Spin-orbit coupling of a d shell in a cubic field

Problem

An electron occupies a d shell at a site of cubic symmetry. (a) Find the matrix of the cubic field. (b) Project the orbital angular momentum on the t2g and eg orbitals. (c) Find the spin-orbit levels within each of these two sets. (d) Find the coupling between the sets. (e) Diagonalise the full Hamiltonian and examine its limits. (f) Show that the result gives the conduction levels at k = 0 in a Slater–Koster model of a cubic perovskite. (g) Evaluate these levels for a model of the Ta 5d conduction band of KTaO₃.

Premises and conventions

1. The state space is spanned by five d orbitals with one normalised radial function R(r), each with spin ↑ or ↓ along z. Other shells of the atom and the interaction between electrons are left out.

2. The axes x, y, z are the cube axes. The orbital angular momentum L = −i r × ∇ and the spin S are measured in units of ħ. The ladder operators are L± = L_x ± iL_y, and likewise for S.

3. The Hamiltonian is H = H₀ + ξ(r) L·S. The part H₀ is independent of spin and invariant under the cubic group O_h. The function ξ(r) is spherically symmetric. Since L acts on the angles, the radial integral factors out, and within the shell the second term is ζ L·S with ζ = ∫ ξ R² r² dr. We take ζ > 0.

The real orbitals are named by the polynomials

X = √3 yz,   Y = √3 zx,   Z = √3 xy,
u = (3z² − r²)/2,   v = (√3/2)(x² − y²).   (1)

On the unit sphere the mean of x⁴ is 1/5 and that of x²y² is 1/15, so each polynomial has mean square 1/5. Each is therefore normalised by the same factor √(5/(4π)) R(r)/r², which is understood below. The set X, Y, Z is called t2g and the set u, v is called eg.

Solution

(a) The cubic field

The reflections x → −x, y → −y and z → −z multiply X by the signs (+, −, −), Y by (−, +, −), Z by (−, −, +), and both u and v by (+, +, +). The reflection that exchanges x and y keeps u and reverses v. Any two of the five orbitals thus have opposite signs under some reflection of O_h, and an operator that commutes with that reflection has no element between them. Applied to the unit operator, this shows that the orbitals are orthogonal. Applied to H₀, it shows that H₀ is diagonal.

The threefold rotation x → y → z → x permutes X, Y and Z, so these three have equal energies. It turns u into (3x² − r²)/2 = −u/2 + (√3/2)v. Invariance of H₀ then requires ε_u = ε_u/4 + 3ε_v/4, that is ε_u = ε_v.

We put the zero of energy at the t2g level of H₀, write Δ = 10Dq for the eg level, and take Δ ≥ 0. With P_t and P_e the projectors on the two sets,

H = Δ P_e + ζ L·S.   (2)

(b) The orbital angular momentum

L commutes with every function of r, so it acts on the polynomials (1) directly. We use L_z = −i(x ∂/∂y − y ∂/∂x) and its cyclic permutations. For example,

L_z X = −i√3 zx = −iY,
L_z Z = −i√3 (x² − y²) = −2iv,
L_x X = −i√3 (y² − z²) = i(√3 u + v).

The last line uses √3 (y² − z²) = −√3 u − v. With the companion identity √3 (z² − x²) = √3 u − v, the fifteen derivatives are

L_x X = i(√3 u + v),   L_y X = iZ,   L_z X = −iY,
L_x Y = −iZ,   L_y Y = −i(√3 u − v),   L_z Y = iX,
L_x Z = iY,   L_y Z = −iX,   L_z Z = −2iv,
L_x u = −i√3 X,   L_y u = i√3 Y,   L_z u = 0,
L_x v = −iX,   L_y v = −iY,   L_z v = 2iZ.   (3)

In the last two rows neither u nor v appears on a right-hand side, so the projection of L on eg vanishes.

For the projection on t2g we drop u and v from the first three rows. We compare what remains with the action of the same differential operators on the p functions x, y, z, for which L_z x = iy, L_z y = −ix and L_z z = 0, with cyclic permutations. Define an operator l that acts on X, Y, Z in just that way: l_z X = iY, l_z Y = −iX, l_z Z = 0, and cyclically. Having the matrices of a p shell, it obeys [l_x, l_y] = il_z and l² = 2, so it is an angular momentum with quantum number l_eff = 1. Each t2g element of (3) has the opposite sign to the corresponding element of l. Hence

P_t L P_t = −l,   P_e L P_e = 0.   (4)

(c) Spin-orbit levels within each set

By (4), the eg block of H is Δ times the unit matrix, and the t2g block is −ζ l·S. The sum l + S is an angular momentum with quantum number j_eff = 3/2 or 1/2. Squaring it gives

l·S = [j_eff(j_eff + 1) − 2 − 3/4]/2,

which is 1/2 for j_eff = 3/2 and −1 for j_eff = 1/2. The t2g block therefore has the eigenvalues

−ζ/2 for j_eff = 3/2 (four states),
+ζ for j_eff = 1/2 (two states).   (5)

To write the states, let A = (X + iY)/√2 and B = (X − iY)/√2. With Condon–Shortley phases, the eigenstates of l_z with eigenvalues +1, 0, −1 are −A, Z, B. The Clebsch–Gordan coefficients for 1 and 1/2 give the quartet q and the doublet w, each in order of descending l_z + S_z:

q₁ = −A↑,
q₂ = (√2 Z↑ − A↓)/√3,
q₃ = (√2 Z↓ + B↑)/√3,
q₄ = B↓,
w₁ = −(Z↑ + (√2)A↓)/√3,
w₂ = (Z↓ − (√2)B↑)/√3.   (6)

(d) Coupling between t2g and eg

The elements of (3) that join the two sets were dropped in (4) and are now restored. From L·S = L_z S_z + (L₊S₋ + L₋S₊)/2, any orbital f obeys

L·S f↑ = [(L_z f)↑ + (L₊f)↓]/2,
L·S f↓ = [−(L_z f)↓ + (L₋f)↑]/2.   (7)

Linear combinations of the entries of (3) give

L_z A = −A,   L₊A = i√6 u,   L₋A = √2 (Z + iv),
L_z B = B,   L₊B = √2 (iv − Z),   L₋B = i√6 u,
L_z Z = −2iv,   L₊Z = (√2)A,   L₋Z = −(√2)B.   (8)

Inserting (8) in (7), we obtain

L·S A↑ = −A↑/2 + i√(3/2) u↓,
L·S A↓ = A↓/2 + (Z↑ + iv↑)/√2,
L·S B↑ = B↑/2 + (iv↓ − Z↓)/√2,
L·S B↓ = −B↓/2 + i√(3/2) u↑,
L·S Z↑ = −iv↑ + A↓/√2,
L·S Z↓ = iv↓ − B↑/√2.   (9)

In the doublet the eg terms cancel:

L·S w₁ = −(−iv↑ + A↓/√2 + A↓/√2 + Z↑ + iv↑)/√3 = w₁,
L·S w₂ = (iv↓ − B↑/√2 − B↑/√2 − iv↓ + Z↓)/√3 = w₂.

Since also P_e w = 0, both states are eigenstates of the full H with energy ζ, whatever the value of Δ.

In the quartet the eg terms add:

L·S q₂ = (−i√2 v↑ + A↓ − A↓/2 − Z↑/√2 − iv↑/√2)/√3 = −q₂/2 − i√(3/2) v↑,
L·S q₃ = (i√2 v↓ − B↑ + B↑/2 + iv↓/√2 − Z↓/√2)/√3 = −q₃/2 + i√(3/2) v↓.

The results for q₁ and q₄ are read from the first and fourth lines of (9). We absorb the phases by choosing the orthonormal eg basis

e₁ = −iu↓,   e₂ = −iv↑,   e₃ = iv↓,   e₄ = iu↑.

All four results then take one form:

L·S qₙ = −qₙ/2 + √(3/2) eₙ,   n = 1, 2, 3, 4.   (10)

L·S is Hermitian and has no element within eg, so (10) and the result for the doublet imply L·S eₙ = √(3/2) qₙ. The 10 × 10 matrix of H thus separates into the eigenvalue ζ, taken twice, and four identical blocks in the bases (qₙ, eₙ). Written row by row, each block is

M = [[−ζ/2, √(3/2) ζ], [√(3/2) ζ, Δ]].   (11)

The symmetry labels follow from the cubic double group, in Bethe's notation; all d states are even under inversion. The double-valued irreducible representations are the doublets Γ₆ and Γ₇, with characters +√2 and −√2 for a quarter turn, and the quartet Γ₈. The quarter turn exp[−iπ(L_z + S_z)/2] multiplies the orbitals Z, A, B by −1, i, −i, and the spins ↑, ↓ by exp(−iπ/4), exp(iπ/4). It therefore multiplies w₁ by −exp(−iπ/4) and w₂ by −exp(iπ/4). The character is −√2, and the doublet is Γ₇.

The eg orbitals carry Γ₃ and the spin carries Γ₆, so the eₙ carry Γ₃ × Γ₆ = Γ₈. The invariant operator L·S maps the eₙ one to one on multiples of the qₙ, which therefore carry Γ₈ as well.

(e) The levels and their limits

The eigenvalues of (11) satisfy

(E + ζ/2)(E − Δ) − 3ζ²/2 = 0.   (12)

Let D = Δ + ζ/2 be the difference of the diagonal elements, and let W = √(D² + 6ζ²). Solving the quadratic gives the whole spectrum:

Γ₇ (two states):   E₇ = ζ,
Γ₈ (four states each):   E± = Δ/2 − ζ/4 ± W/2.   (13)

Under premises 1 to 3 this holds for every ζ > 0 and Δ ≥ 0, with no expansion in their ratio.

For the eigenvectors, define an angle θ between 0 and π/4 by

cos 2θ = D/W,   sin 2θ = √6 ζ/W.   (14)

Then M is (Δ/2 − ζ/4) times the unit matrix plus (W/2)[[−cos 2θ, sin 2θ], [sin 2θ, cos 2θ]]. By the angle-difference formulas, the last matrix has the eigenvector (cos θ, −sin θ) with eigenvalue −1 and the eigenvector (sin θ, cos θ) with eigenvalue +1. The lower Γ₈ states are therefore cos θ qₙ − sin θ eₙ, and the upper ones are sin θ qₙ + cos θ eₙ. The eg weight of the lower level is

sin²θ = (1 − D/W)/2.   (15)

Order of the levels. At E = ζ the left side of (12) equals −3ζΔ/2. For Δ > 0 this is negative, so ζ lies between the two roots: E₋ < E₇ < E₊. The spin-orbit splitting of the two lowest levels is

Δ_SO = E₇ − E₋ = 5ζ/4 − Δ/2 + W/2.   (16)

Zero field. At Δ = 0 we have D = ζ/2 and W = 5ζ/2, so that

E₊ = +ζ,   E₋ = −3ζ/2.

The upper Γ₈ joins Γ₇ in a level of six states, and the lower Γ₈ is a level of four. As an independent check, couple the true orbital momentum 2 to the spin to form j. Then L·S = [j(j + 1) − 6 − 3/4]/2, which is +1 for the six states of j = 5/2 and −3/2 for the four states of j = 3/2. Both the energies and the degeneracies agree.

Strong field. Let δ = (W − D)/2, which is positive. Equations (13) and (16) become

E₋ = −ζ/2 − δ,   E₊ = Δ + δ,   Δ_SO = 3ζ/2 + δ.

Thus δ is the amount by which the projected result (5) misses the lowest level. Inserting E₋ in (12), and in the first row of the eigenvalue equation of M, gives respectively

δ(D + δ) = 3ζ²/2,   δ = √(3/2) ζ tan θ.   (17)

Define δ₂ = (3/2)ζ²/D, the shift of second order in the off-diagonal element. The first relation in (17) reads δ₂ − δ = δ²/D. It shows that δ < δ₂, and hence also that δ₂ − δ < δ₂²/D:

δ₂(1 − δ₂/D) < δ < δ₂.   (18)

As Δ → ∞ at fixed ζ, both δ and θ tend to zero, and the two lowest levels tend to those of (5). Between the two limits, (16) and (15) give dΔ_SO/dΔ = −(1 − D/W)/2 = −sin²θ < 0. The splitting therefore falls monotonically from 5ζ/2 towards 3ζ/2 as the field grows.

The spectrum (13) joins the two limits, as the figure shows by plotting the three levels against Δ at fixed ζ, both in units of ζ, together with the uncoupled energies Δ and −ζ/2 on the diagonal of (11). The field splits the j = 5/2 level at ζ into the Γ₇ doublet, which stays fixed, and the upper Γ₈ quartet, which approaches Δ from above. The lower Γ₈ quartet rises from the j = 3/2 level at −3ζ/2 towards the projected value −ζ/2, and each quartet lies the same distance δ from its uncoupled line.

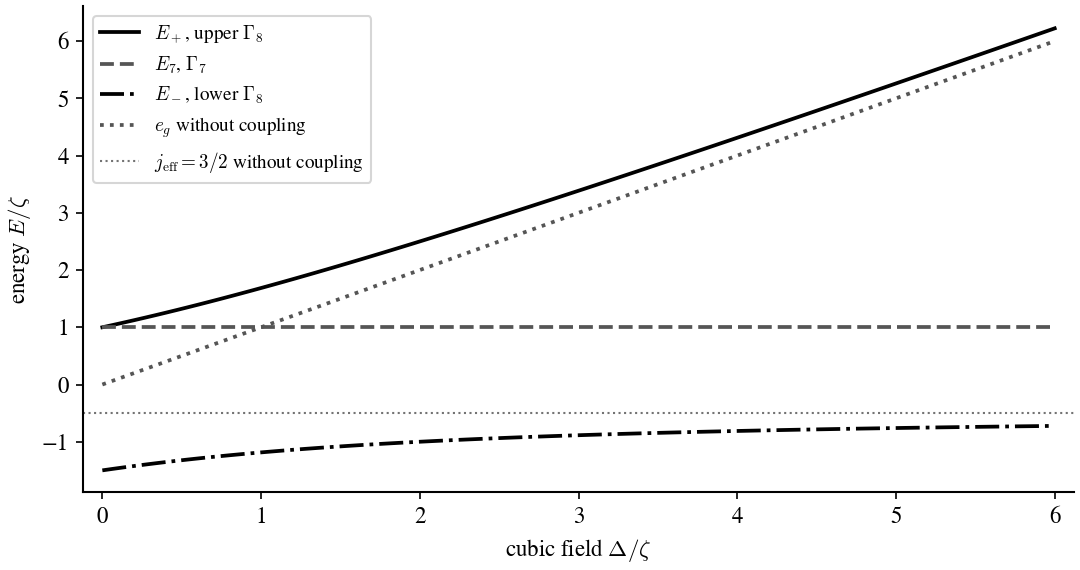

Recovering ζ from the splitting. Put E = ζ − Δ_SO in (12):

(3ζ/2 − Δ_SO)(ζ − Δ_SO − Δ) = 3ζ²/2.

The terms in ζ² cancel, and the remaining linear equation gives

ζ = 2Δ_SO(Δ_SO + Δ)/(5Δ_SO + 3Δ).   (19)

(f) The Slater–Koster model of a cubic perovskite

The model adds the following premises. A simple cubic lattice of edge a has a metal atom at each lattice point and an oxygen atom at the midpoint of each edge; the cation at the cube centre carries no orbital. The basis is orthonormal and contains, per cell, the 10 metal d states and the 18 oxygen p states, spin included. The on-site d block is (2). All p states have one energy ε_p, assumed to lie below E₋. Hopping is independent of spin, is restricted to nearest metal–oxygen pairs and has the two-centre form. There are 18 electrons per cell.

A two-centre integral conserves the orbital angular momentum about the bond. For an oxygen atom on the +z axis of the metal atom, the nonzero elements are therefore

⟨u|H|p_z⟩ = V_σ,   ⟨Y|H|p_x⟩ = ⟨X|H|p_y⟩ = V_π,

which defines the two integrals and their signs. The orbitals Z and v have angular momentum of magnitude 2 about this bond and no p partner. The bonds along x and y follow by cyclic permutation.

Inversion through the metal atom keeps each d orbital, and carries a p orbital at +a/2 into minus the same p orbital at −a/2. Opposite bonds thus have opposite hopping elements. The two oxygen atoms differ by a lattice vector and belong to the same Bloch sum. With phases taken at the atomic positions, a bond element V along the axis α = x, y or z enters the Bloch Hamiltonian H(k) as

V[exp(ik_α a/2) − exp(−ik_α a/2)] = 2iV sin(k_α a/2).   (20)

Every such element vanishes at k = 0. There the d block decouples from the p block, and its levels are (13), independent of V_σ and V_π.

To locate the band edge, order the eigenvalues of the Hermitian matrix H(k) as λ₁ ≤ … ≤ λ₂₈. Cauchy's interlacing theorem states that the ascending eigenvalues μₙ of a principal submatrix of size m obey λₙ ≤ μₙ ≤ λₙ₊₂₈₋ₘ. The p block, with m = 18, gives λ₁₈ ≤ ε_p. The d block, with m = 10, gives E₋ ≤ λ₁₉. At every k, therefore, 18 bands lie at or below ε_p and 10 lie at or above E₋. The electrons fill the lower 18, and the upper 10 form the conduction band. This band reaches its lowest energy at k = 0, in the lower Γ₈ quartet, and the Γ₇ doublet lies Δ_SO above it.

(g) Numerical illustration: the Ta 5d conduction band of KTaO₃

We apply the model of (f) with Ta 5d and O 2p orbitals to the cubic perovskite KTaO₃, for which a = 3.9885 Å at 300 K (compiled value listed by Wikipedia). By (20), the levels at k = 0 do not depend on a. We assume the round parameters ζ = 0.3 eV and Δ = 10Dq = 4 eV, so the numbers below are those of the model.

The auxiliary quantities are D = 4.150 eV and W = 4.2146 eV, and (14) gives θ = 0.0876 rad. Equations (13) and (15) give the levels at k = 0, measured from the t2g level of H₀:

upper Γ₈, four states:   E₊ = 4.032 eV,   eg weight 99.23 %
Γ₇, two states:   E₇ = 0.300 eV,   no eg weight
lower Γ₈, four states:   E₋ = -0.182 eV,   eg weight 0.77 %

The projection on t2g alone would give a splitting 3ζ/2 = 450 meV. The coupling to eg lowers the band edge by a further δ = 32.279 meV, which lies between the bounds 32.275 meV and 32.530 meV of (18). The splitting of the conduction band at k = 0 is therefore

Δ_SO = 482 meV.

This exceeds 3ζ/2 by 7.2 %, although the eg weight of the band edge is 0.77 %. The two figures differ because, by (17), the relative increase is √(2/3) tan θ, of first order in θ, while the weight sin²θ is of second order. Reading this splitting as 3ζ/2 would give an apparent coupling constant of 0.322 eV, whereas (19) returns the assumed value, ζ = 0.300 eV.